Dear Clara,

For the ethylene that feeds your carbon-deposition plasma, I treat the $1b_{3u}$ $\pi$ ionisation and one of its satellites in a model with three self-energy poles. The molecule lies in the $yz$ plane with its C--C axis along $z$, so the $\pi$ orbital transforms as $x$, which is the label $b_{3u}$.

\section*{The model}

For this orbital $p$ the diagonal Dyson equation is
\begin{equation}
\omega=e_p+\Sigma(\omega),\qquad
\Sigma(\omega)=\sum_{n=1}^{N}\frac{|U_n|^2}{\omega-K_n}.
\label{eq:dyson}
\end{equation}
Here $N$ is finite, $e_p$ is real and contains any energy-independent part of the self-energy, the $K_n$ are real with $K_1<K_2<\dots<K_N$, and every $U_n$ is nonzero. Energies count from the vacuum level, and the chemical potential is set to zero. A root $\omega_k<0$ is then an ionisation with energy $-\omega_k$. Its pole strength $P_k$ is the residue at $\omega_k$ of
\begin{equation}
G(\omega)=\frac{1}{\omega-e_p-\Sigma(\omega)}.
\label{eq:green}
\end{equation}

All parameters are assumed: $e_p=-10$ eV; $K_1=-24$ eV, $K_2=-18$ eV and $K_3=12$ eV; $U_1=3$ eV, $U_2=2$ eV and $U_3=3$ eV. The numbers below are therefore the model's, not measured properties of ethylene.

\section*{A wrong attempt}

\textbf{This calculation is wrong.} The root between $K_1$ and $K_2$ is $\omega_2=-18.41$ eV, a satellite at an ionisation energy of $18.41$ eV. The slope at the orbital energy is $\Sigma'(e_p)=-0.127$, which gives
\begin{equation}
P_2^{\mathrm{wrong}}=\frac{1}{1-\Sigma'(e_p)}=0.887.
\label{eq:wrong}
\end{equation}
Wrong conclusion: the satellite carries a pole strength of $0.887$.

\section*{The symptom}

The middle expression in Eq.~(\ref{eq:wrong}) does not depend on the root. It assigns the same strength to all four roots, with the sum $3.55$. But $G$ is a rational function with $\omega G(\omega)\to1$ as $|\omega|\to\infty$, so its residues must sum to 1.

\section*{The faulty line}

The fault is the argument $e_p$ in Eq.~(\ref{eq:wrong}). Near a root, the denominator of $G$ is
\begin{equation}
\omega-e_p-\Sigma(\omega)
=\bigl[1-\Sigma'(\omega_k)\bigr](\omega-\omega_k)
+O\bigl((\omega-\omega_k)^2\bigr).
\label{eq:expand}
\end{equation}
The residue therefore needs the slope at the converged root $\omega_k$.

\section*{The mended derivation}

Differentiating $\Sigma$ and using Eq.~(\ref{eq:expand}) gives
\begin{equation}
\Sigma'(\omega)=-\sum_n\frac{|U_n|^2}{(\omega-K_n)^2}<0,
\qquad
P_k=\frac{1}{1-\Sigma'(\omega_k)}.
\label{eq:strength}
\end{equation}
Hence $0<P_k<1$. If all couplings vanished, the single root $e_p$ would have $P=1$.

The function $f(\omega)=\omega-e_p-\Sigma(\omega)$ has slope $1-\Sigma'(\omega)>1$. Between neighbouring poles it rises from $-\infty$ to $+\infty$, so it has one root there. The same holds below $K_1$ and above $K_N$. This makes $N+1$ roots, interlaced with the $N$ poles.

These roots are the eigenvalues of the bordered Hermitian matrix
\begin{equation}
H=\begin{pmatrix}
e_p & U_1^* & \cdots & U_N^*\\
U_1 & K_1 & & 0\\
\vdots & & \ddots & \\
U_N & 0 & & K_N
\end{pmatrix}.
\label{eq:matrix}
\end{equation}
To see this, take a root $\omega_k$ and a vector with first component $x_k$ and the others $y_n=U_nx_k/(\omega_k-K_n)$. The lower rows of $Hv=\omega_kv$ are satisfied, and the first row is Eq.~(\ref{eq:dyson}). The $N+1$ distinct roots thus exhaust the spectrum. Normalisation gives
\begin{equation}
|x_k|^2\left[1+\sum_n\frac{|U_n|^2}{(\omega_k-K_n)^2}\right]=1,
\label{eq:norm}
\end{equation}
so $|x_k|^2=P_k$. The eigenvectors form a complete orthonormal set, and therefore
\begin{equation}
\sum_{k=1}^{N+1}P_k=1.
\label{eq:sum}
\end{equation}
This sum includes ionisation and attachment roots.

\section*{The size of the error}

Equation~(\ref{eq:strength}), evaluated at each root, gives:

\begin{center}
\begin{tabular}{clcc}
$k$ & Type & $\omega_k$ (eV) & $P_k$\\
\hline
1 & ionisation & $-24.65$ & $0.0449$\\
2 & ionisation & $-18.41$ & $0.0401$\\
3 & ionisation & $-9.35$ & $0.8968$\\
4 & attachment & $12.41$ & $0.0182$
\end{tabular}
\end{center}

The satellite's correct strength is $P_2=0.0401$, so the wrong attempt overstates it by a factor of $22.1$. The cause is the distance to $K_2$: it is $0.411$ eV from the root but $8$ eV from $e_p$, and this distance enters the slope as an inverse square.

For the main $\pi$ line, root 3, the same slip gives $0.887$ instead of $0.897$, a relative error of $-1.1$\%. In this model the slip does far more damage to the satellite than to the main line.

Replacing $e_p$ by the converged root $\omega_k$ as the argument of the slope means reading the curve of $1/[1-\Sigma'(\omega)]$ at a different energy; it is plotted here with $K_1=-24$ eV, $K_2=-18$ eV, $K_3=12$ eV, $U_1=3$ eV, $U_2=2$ eV and $U_3=3$ eV held fixed. The curve drops to zero at $K_2$, and the satellite root $\omega_2$ lies in this narrow dip. Both $e_p$ and the main-line root $\omega_3$ lie where the curve is high and nearly flat, so there the same slip changes little.

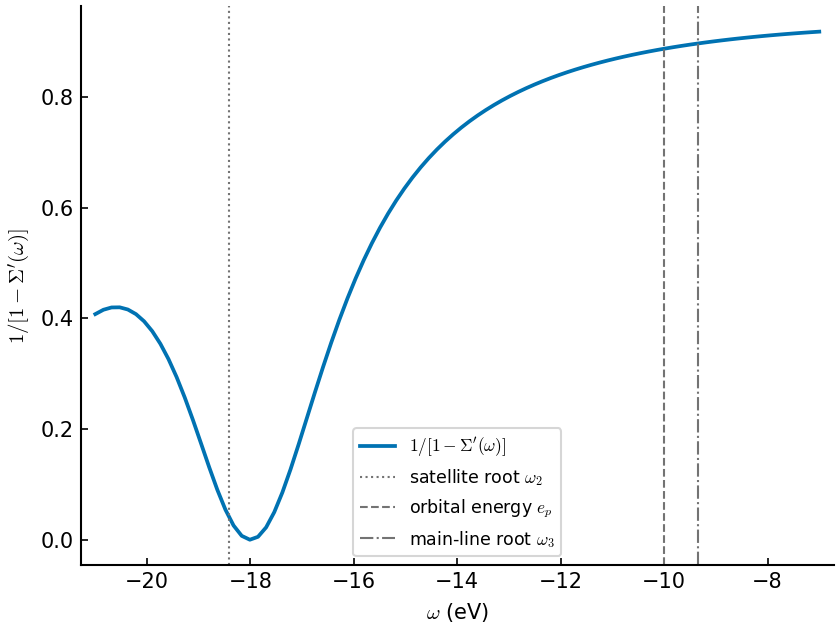

Yours,

Martin